**Geometric energy error of uncoupled mode space: limits and scaling**

**Premises.** Single isotropic mass m, hard walls at y = ±W(x)/2, no other potential. W′ = dW/dx. Local modes:

χₙ = √(2/W) sin[nπ(y/W + 1/2)], Eₙ = ħ²π²n²/(2mW²), n = 1, 2, …

Insert ψ = Σφₙχₙ and project on χₙ:

−(ħ²/2m)[φₙ″ + Σₗ(2Aₙₗφₗ′ + Bₙₗφₗ)] + Eₙφₙ = Eφₙ

Aₙₗ = ∫χₙ∂ₓχₗ dy, Bₙₗ = ∫χₙ∂ₓ²χₗ dy.

**Diagonal term.** Normalisation gives Aₙₙ = 0. Differentiating this once more gives Bₙₙ = −∫(∂ₓχₙ)² dy. With u = y/W and χₙ = f(u)/√W:

∫(∂ₓχₙ)² dy = (W′/W)² ∫(f/2 + uf′)² du = (W′/W)² (1/4 − 1/2 + n²π²/12 + 1/2)

Uncoupled modes without ∂ₓχₙ therefore miss

Uₙ = (ħ²/2m)(W′/W)² gₙ, gₙ = n²π²/12 + 1/4.

**Dimensions.** ħ²/(mW²) is the energy scale; W′, n and kW are pure numbers (k: wavenumber along x). At fixed W′, Uₙ ∝ 1/(mW²).

**Mode number and slope.** Uₙ/Eₙ = W′²[1/12 + 1/(4π²n²)].
- Large n: W′²/12, with leading correction W′²/(4π²n²).
- The two parts of gₙ match at n = √3/π < 1, so the n² part leads for every mode.
- U₁ = E₁ at |W′| = 3.03.

**Taper ratio.** For a linear taper of length L and end-width ratio r > 1, the mean over x is

⟨Uₙ⟩ = (ħ²/2mL²) gₙ (r − 2 + 1/r).

- r → 1: the bracket is (r − 1)²[1 − (r − 1) + …].
- r → ∞: it is r − 2 + ….
- The leading forms (r − 1)² and r cross at r = (3 + √5)/2.

**Coupling.** For n ≠ l, Aₙₗ = (W′/W) 2nl/(n² − l²) if n + l is even, otherwise 0. Freeze W and W′ and set φ ∝ exp(ikx). The coupling −(ħ²/2m)2ikAₙₗ is first order in W′. Off-diagonal B is second order and enters the levels beyond second order. Perturbation theory for n = 1, summed over l = 3, 5, …, gives

ΔE₁ = −(ħ²/2m) W′²k² S, S = 1/12 − 1/(2π²).

Both U₁ and ΔE₁ scale as W′²; their ratio is |ΔE₁|/U₁ = (kW)²S/g₁.
- kW → 0: U₁ remains, with relative correction −(kW)²S/g₁.
- The two cancel at kW = 5.73.

**Strong coupling.** Keep modes 1 and 3 and the first-order coupling, with Δ = E₃ − E₁ and |c| = (3/2)(ħ²/2mW²)|W′|kW. The lower level shifts by Δ/2 − √(Δ²/4 + c²).
- |c| ≪ Δ: −c²/Δ.
- |c| ≫ Δ: −|c| + Δ/2 − Δ²/(8|c|).
- Crossover |c| = Δ/2: kW = 8π²/(3|W′|).

**Numbers: model nanosheet extension.** Assumed mass 0.3 mₑ; thickness W grows linearly from 5 to 8 nm over 15 nm, so W′ = 0.200. At the thin end:

| n | Eₙ (meV) | Uₙ (meV) |
|---|---|---|
| 1 | 50.1 | 0.218 |
| 2 | 201 | 0.719 |
| 3 | 451 | 1.55 |

The taper mean is ⟨U₁⟩ = 0.136 meV. At kW = 1, |c| = 1.52 meV exceeds U₁, yet the frozen-model shift is ΔE₁ = −0.00664 meV, smaller in magnitude than U₁, because Δ = 401 meV. The two-mode crossover lies at kW = 132. With the end widths fixed, U₁ = E₁ at the thin end for L = 0.989 nm.

The coupling |c| overtakes U₁ already at kW = 0.143, whereas the frozen-model shift |ΔE₁| does so only at kW = 5.73. The three energies are plotted against kW at the thin end, with W = 5 nm, W′ = 0.200 and mass 0.3 mₑ held fixed.

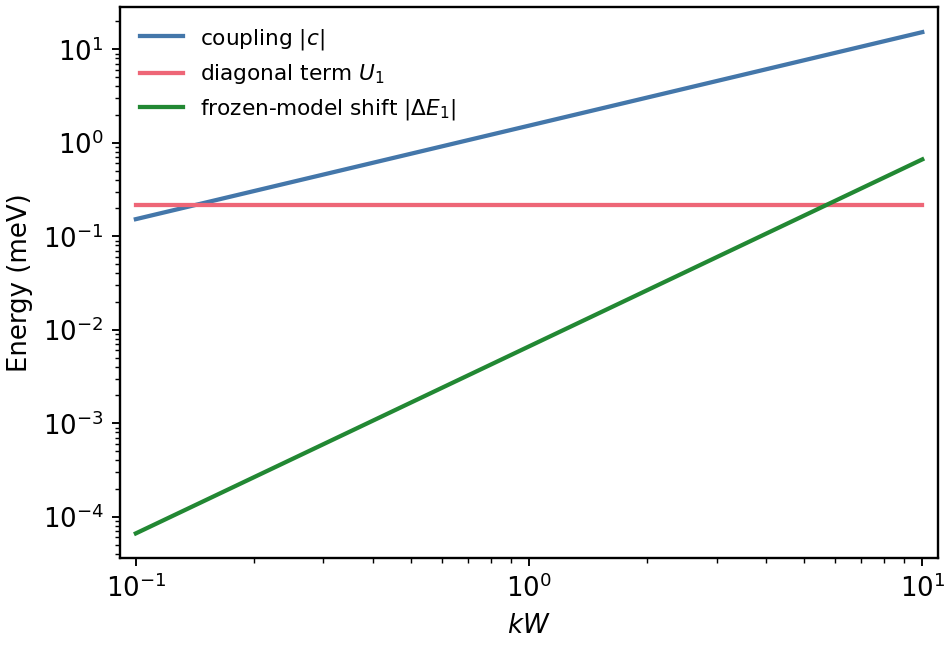

